# Grading for uniform polarisation doping: comments in the margin

**The result.** A layer of Al$_x$Ga$_{1-x}$N is graded from GaN at $z=0$ to $x=x_1$ at $z=d$, with $z$ along the growth direction. Its polarisation is $P(x)=P_0+ax+bx^2$ with $a>0$ and $a+2bx_1>0$. For $b\neq 0$ the bound charge is uniform when

$$x(z)=\frac{-a+\sqrt{a^2+4b\,(ax_1+bx_1^2)\,z/d}}{2b}.$$

**The question.** The thickness, the end composition, the slope $a$, the bowing $b$, the polarity and the shape of the grade are changed, one at a time. How do the bound charge density and the bend of the profile respond?

**The reference case.** The end composition is $x_1=$ 0.5 and the thickness is $d=$ 100 nm. Every sublayer is free of strain, so the piezoelectric part vanishes and $P$ is the spontaneous polarisation. The coefficients are assumed: $a=$ 0.035 C/m² and $b=$ 0.02 C/m². All numbers below therefore belong to this model.

## "Uniform bound charge": which sign?

Let $P$ be the component along $[000\bar1]$. For metal-polar growth $z$ points opposite to this direction, so the component along $z$ is $P_z=-P$. The bound charge density is then

$$\rho=-\frac{dP_z}{dz}=+\frac{dP}{dz}.$$

Uniform $\rho$ means that $P$ is linear in $z$. With $u=z/d$ and $S=ax_1+bx_1^2$, the end values fix the line:

$$ax+bx^2=Su,\qquad \rho=\frac{S}{d},\qquad N=\frac{\rho}{e}.$$

Here $e$ is the elementary charge, and $N$ carries the sign of $\rho$. The constant $P_0$ has dropped out, so a change of $P_0$ alters neither profile nor charge.

Below the grade lies GaN and above it lies the alloy with $x_1$. Since $x$ is continuous at both ends, $P$ has no jump there and no bound sheet charge arises. In the reference case $N=$ 1.40 × 10¹⁸ cm$^{-3}$, which adds up over the thickness to 1.40 × 10¹³ cm$^{-2}$.

## "The positive root": why this one?

At $z=0$ the root with the plus sign gives $x=0$, because $\sqrt{a^2}=a$ for $a>0$. At $z=d$ the radicand is $(a+2bx_1)^2$. Its square root is $a+2bx_1$ when this quantity is positive, and then $x=x_1$. Both conditions stated with the result are thus used, one at each end.

The division by $2b$ hides the case without bowing. Multiplying numerator and denominator by $a+\sqrt{a^2+4bSu}$ gives

$$x=\frac{2Su}{a+\sqrt{a^2+4bSu}},$$

which tends to the straight grade $x=x_1u$ as $b\to0$.

## "With bowing": how much bend?

Define the bowing share, the part of $S$ that comes from the quadratic term:

$$\eta=\frac{bx_1^2}{S}=\frac{bx_1}{a+bx_1}.$$

With $s=x/x_1$, division of $ax+bx^2=Su$ by $S$ leaves one parameter:

$$(1-\eta)s+\eta s^2=u.$$

Differentiation gives $ds/du=1/(1-\eta+2\eta s)$. The departure from the straight grade, $s-u$, vanishes at both ends. For $\eta\neq0$ it is stationary where $ds/du=1$, hence at $s=1/2$. There $u=1/2-\eta/4$, so $s-u=\eta/4$. The largest departure in composition, with its sign, is

$$\Delta=\frac{\eta x_1}{4}.$$

For the reference case $\eta=$ 0.222 and $\Delta=$ 0.0278. The sign has a direct reading. With $b>0$, $P$ rises more steeply at higher $x$, so equal steps of $P$ need smaller steps of $x$ there. The composition must climb fast first and slowly later, and the profile lies above the straight line. Relative to the mean gradient $x_1/d$, the initial gradient is $1/(1-\eta)=$ 1.29 and the final one is $1/(1+\eta)=$ 0.818.

## Change 1: the thickness is doubled

*Reasoning.* The end compositions fix the total polarisation difference $S$. The same charge per area is spread over twice the length, so $N$ must halve. The profile against $z/d$ has no length left in it, so its bend must stay.

*Calculation.* At $d=$ 200 nm, $N=S/(ed)$ gives 7.02 × 10¹⁷ cm$^{-3}$. Neither $\eta$ nor $\Delta$ contains $d$, so $\Delta$ remains 0.0278.

## Change 2: the end composition is halved

*Reasoning.* The linear part of $S$ halves, but the quadratic part falls to a quarter. At fixed $d$, $N$ must therefore fall to less than half. The bend must fall to less than half as well: the composition range halves, and the bowing share shrinks too.

*Calculation.* Marking new values by a prime,

$$\frac{N'}{N}=\frac12-\frac{\eta}{4},\qquad \eta'=\frac{\eta}{2-\eta},\qquad \frac{\Delta'}{\Delta}=\frac{1}{2(2-\eta)}.$$

For $x_1=$ 0.25 the density is 6.24 × 10¹⁷ cm$^{-3}$, a factor of 0.444. The bend is 0.00781, a factor of 0.281.

## Change 3: the slope $a$ is doubled

*Reasoning.* The linear part of $S$ doubles and the quadratic part stays. $N$ must rise, but by less than a factor of two. The bowing share must fall, and since $x_1$ is unchanged, the bend falls in the same ratio.

*Calculation.*

$$\frac{N'}{N}=2-\eta,\qquad \frac{\Delta'}{\Delta}=\frac{\eta'}{\eta}=\frac{1}{2-\eta}.$$

With $a=$ 0.070 C/m², the density becomes 2.50 × 10¹⁸ cm$^{-3}$, a factor of 1.78. The bend becomes 0.0156, a factor of 0.562. The new $\eta$ equals that of change 2, because $\eta$ depends on the ratio $bx_1/a$ alone. The two bends still differ by a factor of two, since $\Delta$ also contains $x_1$.

## Change 4: the bowing changes sign

*Reasoning.* The quadratic part now subtracts from the linear part, so $N$ must fall. $P$ is now steeper at low $x$. The composition must therefore start slowly and finish fast, which puts the profile below the straight line. The bend must also grow in magnitude: the same quadratic term is compared with a smaller $S$.

*Calculation.* For $b\to-b$,

$$\frac{N'}{N}=1-2\eta,\qquad \frac{\Delta'}{\Delta}=-\frac{1}{1-2\eta}.$$

The density becomes 7.80 × 10¹⁷ cm$^{-3}$, a factor of 0.556. The bend becomes −0.0500, a factor of −1.80. The condition $a-2bx_1>0$ holds, so the same root applies. The compositions at three depths show the change of side:

| Depth | Straight grade | Reference $b$ | Reversed $b$ |
|---|---|---|---|
| $d/4$ | 0.125 | 0.148 | 0.0944 |
| $d/2$ | 0.250 | 0.277 | 0.202 |
| $3d/4$ | 0.375 | 0.394 | 0.330 |

## Change 5: the bowing is negative and too strong

*Reasoning.* A sufficiently negative $b$ gives $P$ a maximum inside the composition range. A continuous grade to $x_1$ must cross this maximum, and $dP/dz$ changes sign there. Uniform nonzero charge is then impossible.

*Calculation.* Take the assumed value $b=-$0.05 C/m². The maximum lies at $x=-a/(2b)=$ 0.350, below $x_1$. At $z=d$ the square root is now $-(a+2bx_1)$, and the formula returns

$$x(d)=-\frac{a}{b}-x_1,$$

which is 0.200 instead of 0.5. This composition has the same $P$ as $x_1$ but lies on the other side of the maximum. The condition $a+2bx_1>0$ excludes this case. Together with $a>0$ it is equivalent, for $S>0$, to $-1<\eta<1$, since $a/(a+bx_1)=1-\eta$ and $(a+2bx_1)/(a+bx_1)=1+\eta$.

## Change 6: the polarity is reversed

*Reasoning.* The composition sequence stays, but the crystal axis is turned over relative to the growth direction. The charge must change sign and keep its magnitude.

*Calculation.* For growth along $[000\bar1]$, $P_z=+P$ and $\rho=-S/d$. Hence $N=$ −1.40 × 10¹⁸ cm$^{-3}$. The equation $ax+bx^2=Su$ is untouched, so the profile and $\Delta$ stay as they were.

Running the grade downwards, from $x_1$ to GaN, also reverses the sign. The required profile is then the mirror image $x(d-z)$. Both reversals together restore positive charge.

## Change 7: a straight grade replaces the curved one

*Reasoning.* The end compositions are unchanged, so the total charge per area must be unchanged. With $b>0$, equal composition steps now give more charge near the alloy end than near the GaN end.

*Calculation.* Inserting $x=x_1u$ into $\rho=dP/dz$ gives

$$\rho(u)=\frac{(a+2bx_1u)\,x_1}{d}=\frac{S}{d}\,(1-\eta+2\eta u).$$

The average over $u$ is $S/d$. The density runs from 1.09 × 10¹⁸ cm$^{-3}$ at the GaN end to 1.72 × 10¹⁸ cm$^{-3}$ at the alloy end. These are deviations of 22.2 % below and above the mean. The same $\eta$ thus measures both the charge error of a straight grade and the bend that removes it.

## The responses side by side

The table collects the changes that keep the charge uniform.

Reversing $b$ bends the profile below the straight grade and by more than in the reference case, whereas doubling $a$ or halving $x_1$ leaves it above the straight grade with a smaller bend. The curves show the departure $x-x_1z/d$ against $z/d$; apart from the one change named, $a=$ 0.035 C/m², $b=$ 0.02 C/m² and $x_1=$ 0.5 are held fixed.

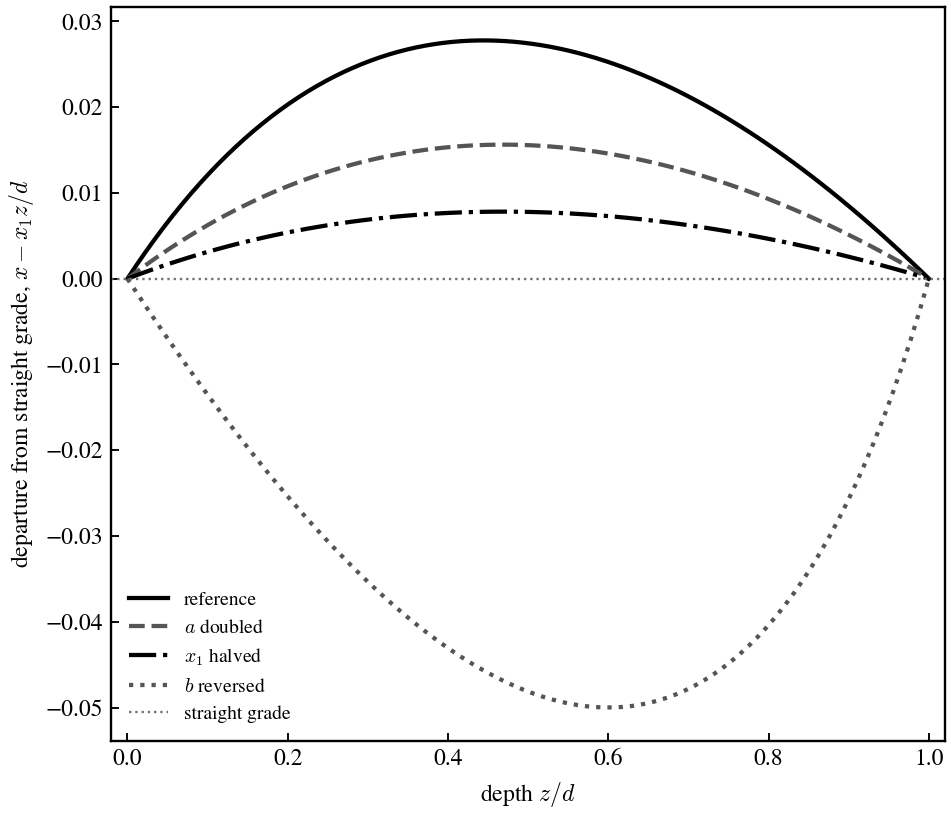

| Case | $N$ (cm$^{-3}$) | $\eta$ | $\Delta$ |
|---|---|---|---|
| Reference | 1.40 × 10¹⁸ | 0.222 | 0.0278 |
| $d$ doubled | 7.02 × 10¹⁷ | 0.222 | 0.0278 |
| $x_1$ halved | 6.24 × 10¹⁷ | 0.125 | 0.00781 |
| $a$ doubled | 2.50 × 10¹⁸ | 0.125 | 0.0156 |
| $b$ reversed | 7.80 × 10¹⁷ | −0.400 | −0.0500 |
| Polarity reversed | −1.40 × 10¹⁸ | 0.222 | 0.0278 |